Student: I hold a reaction coordinate fixed, average the force needed to hold it, and integrate. Why isn't the result the free energy that belongs in the transition-state rate?

Lecturer: Because a constraint changes the weights of the configurations that remain. Let us fix the premises and find out how. Take n Cartesian coordinates xᵢ with masses mᵢ, solvent included, moving classically in a potential V(x) that contains the container walls. There is no constraint besides the one we shall impose. The ensemble is canonical, with β = 1/(k_BT). The reaction coordinate S(x) is smooth and has a nonzero gradient, and s denotes its value. I suppose that s can be completed to coordinates (q, s), where the n − 1 coordinates q range over a domain independent of s, and that our integrals converge and can be differentiated under the integral sign.

Without the constraint, the Cartesian momenta integrate to a constant. The probability density of s is then proportional to Q(s), which defines the free energy F and the conditional average of a function A(x):

Q(s) = ∫ δ(S − s) e^(−βV) dx,  F(s) = −k_BT ln Q(s),
⟨A⟩_s = ∫ A δ(S − s) e^(−βV) dx / Q(s).  (1)

Logarithms of dimensional quantities refer to their numerical values in one coherent system of units. We shall also need

Z(x) = Σᵢ (1/mᵢ)(∂S/∂xᵢ)².  (2)

The velocity ṡ = Σᵢ (∂S/∂xᵢ)ẋᵢ is a sum of independent Gaussian variables, each ẋᵢ having zero mean and variance k_BT/mᵢ. At given x, therefore, ṡ is Gaussian with zero mean and variance k_BT Z.

Student: A constrained trajectory stays on S = s and feels the same potential. I still expect it to sample (1).

Lecturer: Then integrate out its momenta. Let D be the Jacobian matrix ∂x/∂(q, s), let J = |det D|, and let m be the diagonal matrix of masses. In the new coordinates the mass matrix is G = DᵀmD. Call its qq block B and its qs column b, so that the kinetic energy is

K = ½ q̇ᵀBq̇ + ṡ bᵀq̇ + ½ G_ss ṡ².

The last row of D⁻¹ is the gradient of S. Since G⁻¹ = D⁻¹m⁻¹(D⁻¹)ᵀ, the element (G⁻¹)_ss equals Z. By Cramer's rule the same element is det B/det G. Hence

det B = Z det G = Z J² Πᵢmᵢ.  (3)

Now impose ṡ = 0. The momenta conjugate to q become p = Bq̇, and the motion on the surface has the Hamiltonian

H_c = ½ pᵀB⁻¹p + V(q, s),  (4)

with s as a parameter. By Liouville's theorem and energy conservation, the distribution e^(−βH_c) dq dp is stationary. This is the constrained ensemble, written ⟨…⟩_c, and I take it as a premise that the constrained run samples it.

The Gaussian integral over p gives (2πk_BT)^((n−1)/2) (det B)^(1/2). Insert (3), and note that dx = J dq ds turns an integral over J dq into one over δ(S − s) dx. The result is

∫ e^(−βH_c) dq dp = C Q_c(s),
Q_c(s) = ∫ Z^(1/2) δ(S − s) e^(−βV) dx,  (5)

where C = (2πk_BT)^((n−1)/2) (Πᵢmᵢ)^(1/2) is independent of s. The same steps hold with any A(x) in the integrand. So constrained configurations carry the weight Z^(1/2) δ(S − s) e^(−βV), and the extra Z^(1/2) is the Fixman factor.

Student: I get the opposite power. Take the free ensemble and select the points with S = s and ṡ = 0. A Gaussian of variance k_BT Z has a density at zero proportional to Z^(−1/2).

Lecturer: Your selection inserts δ(ṡ), and that gives a different measure. Let p_s be the momentum conjugate to s. The velocities are G⁻¹ times the momenta, so ∂ṡ/∂p_s = Z, and integrating δ(ṡ) over p_s leaves dq dp/Z. The Liouville measure of the constrained motion is dq dp, which is yours multiplied by Z. Your Z^(−1/2) times Z is my Z^(1/2).

Student: Then how do I recover the averages I wanted?

Lecturer: Cancel the factor inside the average. From (1) and (5),

⟨Z^(−1/2) A⟩_c = ⟨A⟩_s Q/Q_c,  ⟨Z^(−1/2)⟩_c = Q/Q_c,

the second being the first with A = 1. Dividing one by the other gives

⟨A⟩_s = ⟨Z^(−1/2) A⟩_c / ⟨Z^(−1/2)⟩_c.  (6)

Define F_c(s) = −k_BT ln Q_c(s). The logarithm of the ratio Q/Q_c then yields

F(s) = F_c(s) − k_BT ln⟨Z^(−1/2)⟩_c.  (7)

The two profiles differ by a constant precisely when ⟨Z^(−1/2)⟩_c is independent of s.

Student: You have defined F_c by a partition function. What I record is a force, and it depends on the velocities as well as on V. Why should the two be connected?

Lecturer: Fix the sign of your force first, by writing the equations of motion as

mᵢẍᵢ = −∂V/∂xᵢ + λ ∂S/∂xᵢ.

A positive λ pushes toward larger s. Requiring the second time derivative of S to vanish gives

λ = Z⁻¹ [Σᵢ (1/mᵢ)(∂S/∂xᵢ)(∂V/∂xᵢ) − Σᵢⱼ ẋᵢẋⱼ ∂²S/∂xᵢ∂xⱼ],  (8)

which contains your velocity term. In the coordinates (q, s) the constraint force has no component along q, because S does not change with q, and its component along s is λ. With the Lagrangian ℒ = K − V, the equation for s reads

d/dt (∂ℒ/∂ṡ) − ∂ℒ/∂s = λ.

At ṡ = 0 we have ∂ℒ/∂ṡ = bᵀq̇ and ∂ℒ/∂s = ½ q̇ᵀ(∂B/∂s)q̇ − ∂V/∂s. Because ∂B⁻¹/∂s = −B⁻¹(∂B/∂s)B⁻¹, the last expression is −∂H_c/∂s, taken at fixed q and p. Thus

λ = d(bᵀq̇)/dt + ∂H_c/∂s.

The quantity bᵀq̇ is a function of q and p. Its average in a stationary ensemble is constant, so its time derivative averages to zero. Differentiating the logarithm of (5) shows that the average of the second term is dF_c/ds. Therefore

dF_c/ds = ⟨λ⟩_c.  (9)

Your integrated mean constraint force is F_c, up to an additive constant.

Student: So I convert it to F with (7) and put e^(−βF) into the rate. Then the metric factor is in the rate after all.

Lecturer: Derive the flux before you decide. Let the reactants occupy s < s*. Transition-state theory makes two further premises: the reactants are in equilibrium, and each forward crossing of S = s* counts as one reaction, with no recrossing. The rate constant is then the one-way flux divided by the reactant population, both in the unconstrained ensemble:

k_TST = ⟨δ(S − s*) ṡ Θ(ṡ)⟩ / ⟨Θ(s* − S)⟩,

where Θ is the unit step function. At fixed x the velocity average is

(2πk_BT Z)^(−1/2) ∫₀^∞ ṡ exp[−ṡ²/(2k_BT Z)] dṡ = (k_BT Z/2π)^(1/2).

The flux thus weights each configuration on the surface with Z^(1/2), just as the constraint does. The remaining integral over x in the numerator is (k_BT/2π)^(1/2) Q_c(s*). The denominator is the integral of Q(s) over the reactant range R, and the normalisation of the ensemble cancels. Using Q = ⟨Z^(−1/2)⟩_c Q_c, we obtain

k_TST = (k_BT/2π)^(1/2) e^(−βF_c(s*)) / ∫_R ⟨Z^(−1/2)⟩_c e^(−βF_c(s)) ds.  (10)

The flux is proportional to e^(−βF_c(s*)) with no further metric factor. The metric survives in the reactant population, where the average is taken at each s. The integration constant of (9) cancels between numerator and denominator.

Student: But I would have written a thermal velocity times e^(−βΔF), divided by the width of the well. Is that wrong?

Lecturer: It is the same result if you use the right mass. Define M(s) = ⟨Z^(−1/2)⟩_c², which is a mass when s is a length. Then (7) says e^(−βF) = M^(1/2) e^(−βF_c), and (6) with A = Z^(1/2) says ⟨Z^(1/2)⟩_s = M^(−1/2). Choose a reference point s₀ among the reactants, let Δ denote the value at s* minus that at s₀, and define the width

L = ∫_R exp{−β[F(s) − F(s₀)]} ds.

The denominator of (10) is L M(s₀)^(1/2) e^(−βF_c(s₀)), and (7) gives ΔF = ΔF_c + ½k_BT ln[M(s₀)/M(s*)]. Hence

k_TST = [k_BT/(2πM(s₀))]^(1/2) e^(−βΔF_c)/L
      = [k_BT/(2πM(s*))]^(1/2) e^(−βΔF)/L.  (11)

The barrier ΔF_c goes with the mass at the reference point, and the barrier ΔF with the mass at the dividing surface.

Student: Suppose I keep the mass at the dividing surface but use F_c in place of F throughout, in the width too.

Lecturer: Then you calculate

k′ = (k_BT/2π)^(1/2) ⟨Z^(1/2)⟩_s* Q_c(s*) / ∫_R Q_c ds.

The ratio of ∫_R Q_c ds to ∫_R Q ds is the unconstrained average of Z^(1/2) over the reactants, ⟨Z^(1/2)⟩_R. Dividing by (10) gives

k′/k_TST = ⟨Z^(1/2)⟩_s* / ⟨Z^(1/2)⟩_R.  (12)

Student: One more objection. I can relabel the same surfaces by f(S), with f′ > 0, and that changes Z. A rate should not depend on labels.

Lecturer: Under your relabelling Z is multiplied by f′², while the delta function is divided by f′. So Q_c is unchanged. The density Q is divided by f′, which shifts F by k_BT ln f′, but the population Q ds is unchanged. Both parts of (10) are therefore invariant, although ΔF need not be.

Student: For Cl⁻ + CH₃Cl I would use a difference of two distances. A single distance has a constant Z, the sum of two inverse masses. Why doesn't the whole correction drop out?

Lecturer: Because the two distances share the carbon atom. Let r₁ be its distance from the leaving chlorine and r₂ its distance from the incoming one. Put S = r₁ − r₂ and s* = 0. Let u₁ and u₂ be the unit vectors from the carbon to the two chlorines, with u₁·u₂ = cos θ. The gradient of S is u₁ for the leaving chlorine, −u₂ for the incoming one and u₂ − u₁ for the carbon. With equal chlorine masses, (2) becomes

Z = 2/m_Cl + |u₂ − u₁|²/m_C = 2/m_Cl + 2(1 − cos θ)/m_C.  (13)

The term −2 cos θ/m_C is what you miss by adding the values for two separate distances. The hydrogens and the solvent do not appear in S, so their masses do not enter Z.

Put w = 1 + cos θ, which runs from 0, for collinear Cl–C–Cl, to 2. Then Z = 2/m_Cl + (4 − 2w)/m_C. Since Z depends on w alone, we can integrate out everything else, volume elements included, by defining

e^(−βW(s,w)) = ∫ δ(S − s) δ(1 + cos θ − w) e^(−βV) dx.

In terms of W,

Q(s) = ∫₀² e^(−βW) dw,  Q_c(s) = ∫₀² Z^(1/2) e^(−βW) dw.  (14)

Student: Then show me how much it matters.

Lecturer: Take a model of a bound reactant complex that passes over a central barrier, with the assumed form

W = U(s) + κ(s)w,
U(s) = E(1 − s²/a²)²,
κ(s) = κ_R + (κ_B − κ_R) exp(−s²/ℓ²).

The assumed parameters are E = 0.5 eV, a = 1.5 Å, ℓ = 0.5 Å, κ_R = 0.05 eV and κ_B = 2 eV, so the angle is stiffer at the barrier than in the well. The numbers that follow belong to this model and are not properties of the real reaction. Take T = 300 K, m_C = 12 amu, m_Cl = 35 amu and s₀ = −a.

The first integral in (14) is Q = e^(−βU)(1 − e^(−2βκ))/(βκ). Differentiating the second and using (9) gives the mean constraint force, ⟨λ⟩_c = dU/ds + (dκ/ds)⟨w⟩_c. Its integral from −a to 0 is ΔF_c = −k_BT ln[Q_c(0)/Q_c(−a)], and the mass is M = (Q/Q_c)². Evaluating the integrals gives

ΔF_c = 591.7 meV,
M(−a) = 3.26 amu,
M(0) = 2.58 amu,
L = 0.303 Å.

In the well the constrained ensemble has ⟨w⟩_c = 0.419, while the reweighting (6) gives the larger value ⟨w⟩_s = 0.473. The constraint favours straighter geometries, because Z is largest at w = 0. The Fixman term in (7) raises the barrier by 3.05 meV, to ΔF = 594.7 meV.

The difference F − F_c, measured from its value at s₀, is ½k_BT ln[M(s₀)/M(s)], and I plot it against s for the same parameters at 300 K. It is nearly flat in the well, rises as the angle stiffens, and levels off around the barrier just below the 3.12 meV that a strictly collinear Cl–C–Cl would give. Your integrated constraint force misses this rise.

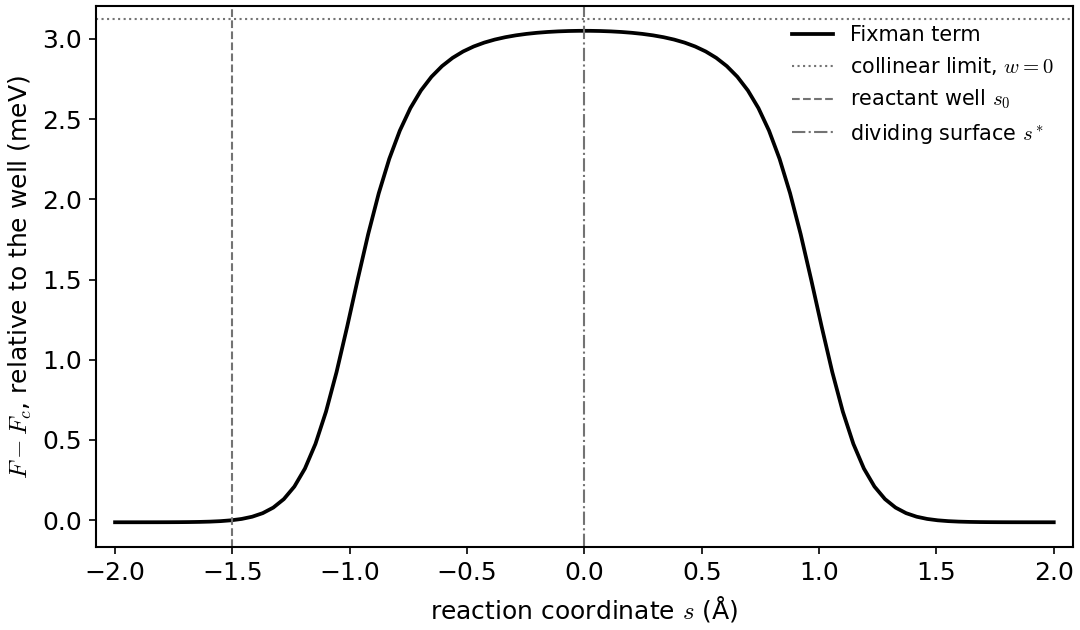

Either line of (11) now gives the first-order rate constant

k_TST = 1330 s⁻¹.

Your substitution of F_c for F gives k′ = 1490 s⁻¹ instead. By (12) it is too large by the factor 1.12, which is the mean of Z^(1/2) on the dividing surface divided by its mean in the reactant complex.